# Chadi–Cohen generation rule and the two-point cubic sets

## 1. Premises and conventions

I want the Brillouin-zone mean of a function $f(\mathbf k)$ from a few points, and I want to know which Fourier components those points treat correctly. The premises are:

1. $f$ has the period of the reciprocal lattice: $f(\mathbf k+\mathbf G)=f(\mathbf k)$, with $e^{i\mathbf G\cdot\mathbf R}=1$ for all lattice vectors $\mathbf R$.
2. $f(T\mathbf k)=f(\mathbf k)$ for each operation $T$ of a point group $P$. The group has $n_T$ elements, each an orthogonal matrix that maps the lattice onto itself.
3. The Fourier series of $f$ converges absolutely.

The series is

$$f(\mathbf k)=\sum_{\mathbf R} f_{\mathbf R}\,e^{i\mathbf k\cdot\mathbf R}.$$

Since $(T\mathbf k)\cdot\mathbf R=\mathbf k\cdot(T^{-1}\mathbf R)$, premise 2 and the uniqueness of Fourier coefficients give $f_{T\mathbf R}=f_{\mathbf R}$. The coefficient is therefore constant on each orbit of $P$. I call such an orbit a star $C_m$, write $N_m$ for its number of members, and define

$$A_m(\mathbf k)=\sum_{\mathbf R\in C_m}e^{i\mathbf k\cdot\mathbf R}.$$

A star is one orbit. Two vectors of equal length belong to the same star if and only if an operation of $P$ connects them. With $f_m$ for the common coefficient and $f_0$ for the coefficient at $\mathbf R=0$,

$$f(\mathbf k)=f_0+\sum_{m\ge1}f_mA_m(\mathbf k).$$

The mean of $e^{i\mathbf k\cdot\mathbf R}$ over a primitive reciprocal cell is zero for $\mathbf R\neq0$, because the integrand runs through whole periods along at least one cell edge. Absolute convergence lets me average term by term, so the mean of $f$ is $\bar f=f_0$.

Now take points $\mathbf k_i$ with weights $w_i$ and $\sum_iw_i=1$. Their estimate has the error

$$\sum_iw_if(\mathbf k_i)-\bar f=\sum_{m\ge1}f_mS_m,\qquad S_m=\sum_iw_iA_m(\mathbf k_i).\tag{1}$$

I say that the set annuls star $m$ if $S_m=0$.

Two invariances follow from the definition of $A_m$:

$$A_m(\mathbf k+\mathbf G)=A_m(\mathbf k),\qquad A_m(T\mathbf k)=A_m(\mathbf k).\tag{2}$$

The first holds because $e^{i\mathbf G\cdot\mathbf R}=1$. The second holds because $T^{-1}$ permutes the members of $C_m$. Points connected by these operations can thus be merged by adding their weights, and no $S_m$ changes.

## 2. The generation rule

I start from two points $\mathbf k_1$ and $\mathbf k_2$ and form all the points $\mathbf k_1+T\mathbf k_2$, each with weight $1/n_T$. For this new set,

$$S_m=\frac1{n_T}\sum_{T\in P}A_m(\mathbf k_1+T\mathbf k_2)
=\sum_{\mathbf R\in C_m}e^{i\mathbf k_1\cdot\mathbf R}\left[\frac1{n_T}\sum_{T\in P}e^{i\mathbf k_2\cdot(T^{-1}\mathbf R)}\right].$$

Consider the bracket for a fixed $\mathbf R\in C_m$. As $T$ runs through $P$, so does $T^{-1}$, and $T^{-1}\mathbf R$ runs through the orbit $C_m$. By the orbit–stabilizer theorem it meets each member $n_T/N_m$ times. Hence

$$\frac1{n_T}\sum_{T\in P}e^{i\mathbf k_2\cdot(T^{-1}\mathbf R)}=\frac1{n_T}\,\frac{n_T}{N_m}\sum_{\mathbf R'\in C_m}e^{i\mathbf k_2\cdot\mathbf R'}=\frac{A_m(\mathbf k_2)}{N_m}.$$

This value is the same for every $\mathbf R$ in the star, so it leaves the outer sum:

$$\boxed{\frac1{n_T}\sum_{T\in P}A_m(\mathbf k_1+T\mathbf k_2)=\frac{A_m(\mathbf k_1)\,A_m(\mathbf k_2)}{N_m}}\tag{3}$$

A product vanishes if and only if one of its factors vanishes. The stars annulled by the new set are therefore the union of those annulled by $\mathbf k_1$ and those annulled by $\mathbf k_2$.

The rule can be iterated. Let the two starting sets have points $\mathbf k_i,\mathbf q_j$, weights $u_i,v_j$ and star sums $S_m^{(1)},S_m^{(2)}$. I give the points $\mathbf k_i+T\mathbf q_j$ the weights $u_iv_j/n_T$. Multiplying (3) by $u_iv_j$ and summing gives $S_m=S_m^{(1)}S_m^{(2)}/N_m$, so the lists of annulled stars again unite.

## 3. Cubic lattices in coordinates

Let $a$ be the edge of the conventional cube. I write

$$\mathbf R=\frac a2\,(n_1,n_2,n_3),\qquad \mathbf k=\frac{2\pi}a\,(\kappa_1,\kappa_2,\kappa_3),\qquad \mathbf k\cdot\mathbf R=\pi\sum_i\kappa_in_i.$$

The integers $n_i$ obey

- fcc: $n_1+n_2+n_3$ even;
- bcc: all $n_i$ even or all $n_i$ odd.

A reciprocal vector needs $\sum_i\kappa_in_i$ even for all lattice vectors, and it suffices to check generators.

**bcc.** The generators are $(2,0,0)$, $(0,2,0)$, $(0,0,2)$ and $(1,1,1)$. The first three require integer $\kappa_i$, and the last requires $\kappa_1+\kappa_2+\kappa_3$ even.

**fcc.** The generators are $(1,1,0)$, $(1,0,1)$ and $(0,1,1)$, so each pair sum $\kappa_i+\kappa_j$ is even. Then $2\kappa_1=(\kappa_1+\kappa_2)+(\kappa_1+\kappa_3)-(\kappa_2+\kappa_3)$ is even, and $\kappa_1$ is an integer. The same holds for $\kappa_2$ and $\kappa_3$, and the three integers have equal parity.

For $P$ I admit two cubic groups. $T_h$ consists of all sign changes of the coordinates combined with cyclic permutations, and has 24 elements. $O_h$ consists of all sign changes combined with all permutations, and has 48. Let $Q$ be the set of permutations in question, with $|Q|=3$ or $6$. The normalized star sum $c_{\mathbf n}=A_m/N_m$ is the group average of $e^{i\mathbf k\cdot T\mathbf R}$. Averaging over the signs turns each exponential into a cosine:

$$c_{\mathbf n}(\boldsymbol\kappa)=\frac1{|Q|}\sum_{\sigma\in Q}\prod_{i=1}^3\cos(\pi\kappa_in_{\sigma(i)}).\tag{4}$$

If the three components of $\boldsymbol\kappa$ are equal, all permutations give the same product, and (4) is the same for both groups.

## 4. The two seeds and what they annul

I take

$$\boldsymbol\kappa_1=\left(\tfrac12,\tfrac12,\tfrac12\right),\qquad\boldsymbol\kappa_2=\left(\tfrac14,\tfrac14,\tfrac14\right).$$

Equation (4) gives

$$c_{\mathbf n}(\boldsymbol\kappa_1)=\prod_i\cos\frac{\pi n_i}2,\qquad c_{\mathbf n}(\boldsymbol\kappa_2)=\prod_i\cos\frac{\pi n_i}4.$$

The first product vanishes if and only if some $n_i$ is odd. The second vanishes if and only if some $n_i\equiv2\pmod 4$. By (3), the combined set has

$$\frac{S_m}{N_m}=\prod_i\cos\frac{\pi n_i}2\cos\frac{\pi n_i}4.$$

This is nonzero if and only if every $n_i$ is a multiple of 4. With $n_i=4p_i$ the factors are $\cos2\pi p_i=1$ and $\cos\pi p_i=(-1)^{p_i}$, so

$$\frac{S_m}{N_m}=\begin{cases}(-1)^{p_1+p_2+p_3},&\mathbf n=4\mathbf p,\\[2pt]0,&\text{otherwise.}\end{cases}\tag{5}$$

## 5. The points and their weights

The operations of either group carry $\boldsymbol\kappa_2$ into the eight vectors $(\pm\frac14,\pm\frac14,\pm\frac14)$, each equally often. Adding $\boldsymbol\kappa_1$ gives eight points with components $\frac34$ or $\frac14$, each of weight $\frac18$. I sort them by the number of components equal to $\frac34$ and fold them with (2).

| Number of $\frac34$ | Points | Representative | Folded, fcc | Folded, bcc |
|---|---|---|---|---|
| 0 | 1 | $(\frac14,\frac14,\frac14)$ | $(\frac14,\frac14,\frac14)$ | $(\frac14,\frac14,\frac14)$ |
| 1 | 3 | $(\frac34,\frac14,\frac14)$ | $(\frac34,\frac14,\frac14)$ | $(\frac34,\frac14,\frac14)$ |
| 2 | 3 | $(\frac34,\frac34,\frac14)$ | $(\frac34,\frac14,\frac14)$ | $(\frac14,\frac14,\frac14)$ |
| 3 | 1 | $(\frac34,\frac34,\frac34)$ | $(\frac14,\frac14,\frac14)$ | $(\frac34,\frac14,\frac14)$ |

The last two rows come from these subtractions:

- **fcc**, with the reciprocal vector $(1,1,1)$: $(\frac34,\frac34,\frac14)\to(-\frac14,-\frac14,-\frac34)$ and $(\frac34,\frac34,\frac34)\to(-\frac14,-\frac14,-\frac14)$.
- **bcc**, with the reciprocal vector $(1,1,0)$: $(\frac34,\frac34,\frac14)\to(-\frac14,-\frac14,\frac14)$ and $(\frac34,\frac34,\frac34)\to(-\frac14,-\frac14,\frac34)$.

Sign changes and cyclic permutations then produce the table entries, so $T_h$ suffices.

The two remaining points are inequivalent. If $(\frac34,\frac14,\frac14)$ differed from some $(\pm\frac14,\pm\frac14,\pm\frac14)$ by a reciprocal vector, the difference would have integer components, and this leaves $(1,0,0)$. That vector has an odd sum and mixed parities, so it belongs to neither reciprocal lattice.

Adding the weights, with points in units of $2\pi/a$:

| Lattice | Weight of $(\frac14,\frac14,\frac14)$ | Weight of $(\frac34,\frac14,\frac14)$ |
|---|---|---|
| fcc | $\frac{1+1}8=\frac14$ | $\frac{3+3}8=\frac34$ |
| bcc | $\frac{1+3}8=\frac12$ | $\frac{3+1}8=\frac12$ |

## 6. The first star that survives

By (5) the surviving vectors are $\mathbf R=2a\,(p_1,p_2,p_3)$ with integer $p_i$. All of them belong to both lattices, since $n_i=4p_i$ is even. The shortest nonzero ones form the star of

$$\mathbf R=(2a,0,0),\qquad N_m=6,\qquad S_m=-6.$$

Both sets therefore annul every star with $0<|\mathbf R|<2a$ and first fail at $|\mathbf R|=2a$. Inserting (5) into (1), I get the full error:

$$\sum_iw_if(\mathbf k_i)-\bar f=\sum_{\mathbf p\ne0}(-1)^{p_1+p_2+p_3}f_{2a\mathbf p}=-6f_{(2a,0,0)}+\dots\tag{6}$$

I check the bcc set directly, without using (3). At $(\frac34,\frac14,\frac14)$, each $n_j$ meets the component $\frac34$ in one third of the permutations, for either group, so (4) becomes

$$c_{\mathbf n}\left(\tfrac34,\tfrac14,\tfrac14\right)=\frac13\sum_{j=1}^3\cos\frac{3\pi n_j}4\prod_{i\ne j}\cos\frac{\pi n_i}4.$$

The bcc stars up to $|\mathbf R|=2a$ give:

| $\mathbf n$ | $c_{\mathbf n}(\frac14,\frac14,\frac14)$ | $c_{\mathbf n}(\frac34,\frac14,\frac14)$ | Mean with weights $\frac12,\frac12$ |
|---|---|---|---|
| $(1,1,1)$ | $\sqrt2/4$ | $-\sqrt2/4$ | 0 |
| $(2,0,0)$ | 0 | 0 | 0 |
| $(2,2,0)$ | 0 | 0 | 0 |
| $(3,1,1)$ | $-\sqrt2/4$ | $\sqrt2/4$ | 0 |
| $(2,2,2)$ | 0 | 0 | 0 |
| $(4,0,0)$ | $-1$ | $-1$ | $-1$ |

The odd stars cancel between the two points, while the even stars before $(4,0,0)$ vanish at each point separately.

## 7. Numerical illustration: a model of bcc-lattice Y₂O₃

I treat a model crystal labelled Y₂O₃ on a bcc lattice, with an assumed cube edge $a=$ 10.5 Å. I assume that its bands are completely filled or completely empty, and let $f(\mathbf k)$ be the sum of the filled-band energies at $\mathbf k$, per primitive cell. For the nonzero lattice vectors I assume the coefficients

$$f_{\mathbf R}=V e^{-R^2/\lambda^2}\quad\text{if all }|n_i|\le13,\qquad f_{\mathbf R}=0\quad\text{otherwise},$$

with assumed $V=$ 1 eV and $\lambda=$ 8 Å. The coefficients do not change under sign changes and permutations, so $f$ has the symmetry of both $T_h$ and $O_h$. The series is finite, and all premises of section 1 hold.

With $\beta=a^2/(4\lambda^2)$ the exponent is $R^2/\lambda^2=\beta(n_1^2+n_2^2+n_3^2)$. The sum over all-even and all-odd triples factorizes:

$$f(\mathbf k)-\bar f=V\left[\prod_iE(\kappa_i)+\prod_iO(\kappa_i)-1\right],$$

$$E(x)=1+2\sum_{j=1}^{6}e^{-4\beta j^2}\cos2\pi jx,\qquad O(x)=2\sum_{j=0}^{6}e^{-\beta(2j+1)^2}\cos(2j+1)\pi x.$$

The $-1$ removes the term $\mathbf R=0$, which is contained in $\bar f$.

For integer $\nu$, $\cos\frac{3\pi\nu}4=(-1)^\nu\cos\frac{\pi\nu}4$. Hence $E(\frac34)=E(\frac14)$ and $O(\frac34)=-O(\frac14)$. The odd products at the two special points are opposite and cancel in the mean with weights $\frac12,\frac12$. In $E(\frac14)$ the terms with odd $j$ vanish, and $j=2p$ leaves

$$E(\tfrac14)=\theta=1+2\sum_{p=1}^{3}(-1)^pe^{-16\beta p^2}.$$

The error of the two-point set is therefore

$$\Delta=V(\theta^3-1),$$

which is (6) summed for this model. Its first term is $-6Ve^{-4a^2/\lambda^2}$.

The special points lie at multiples of $\frac14\cdot2\pi/a=$ 0.150 Å⁻¹, and the first surviving star has $|\mathbf R|=2a=$ 21 Å. Evaluating $f-\bar f$ at the points gives:

| Points, in $2\pi/a$ | Error of the mean, meV per primitive cell |
|---|---|
| $(\frac12,\frac12,\frac12)$ alone | −732 |
| $(\frac14,\frac14,\frac14)$ alone | 699 |
| $(\frac34,\frac14,\frac14)$ alone | −711 |
| both special points, weights $\frac12,\frac12$ | −6.09 |

The closed form gives $\Delta=$ −6.09 meV, in agreement with the last row. The star of $(2a,0,0)$ alone contributes −6.10 meV, which differs from $\Delta$ by less than one hundredth of $|\Delta|$. In this model, the error of the pair is less than one hundredth of the error of either seed in magnitude, and it comes from the vectors $2a\mathbf p$ that the generation rule leaves.

The error of the two-point set stays below that of either seed throughout the plotted range, but the advantage shrinks as $\lambda$ grows and the coefficients reach further out. The curves show the magnitudes of the errors against $\lambda$ on a logarithmic scale, with $a=$ 10.5 Å and $V=$ 1 eV held fixed.

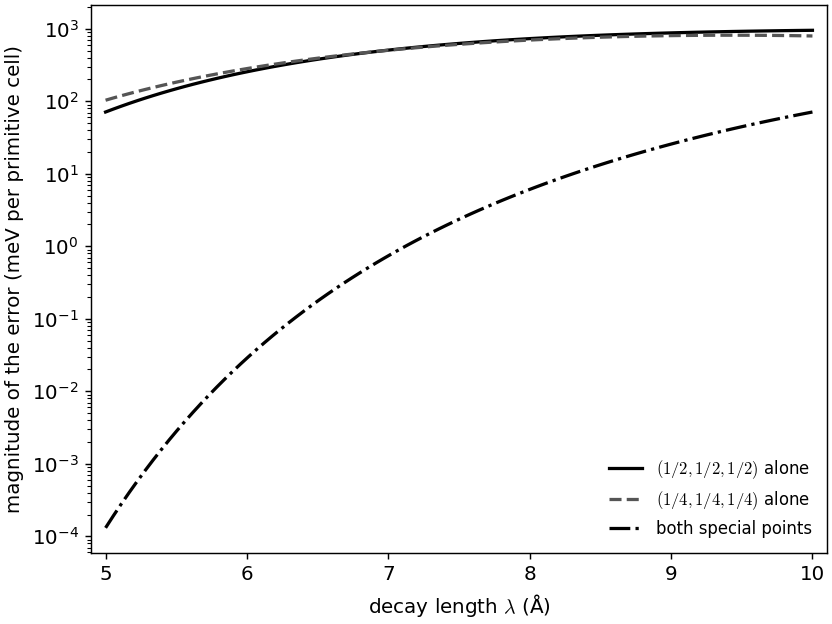

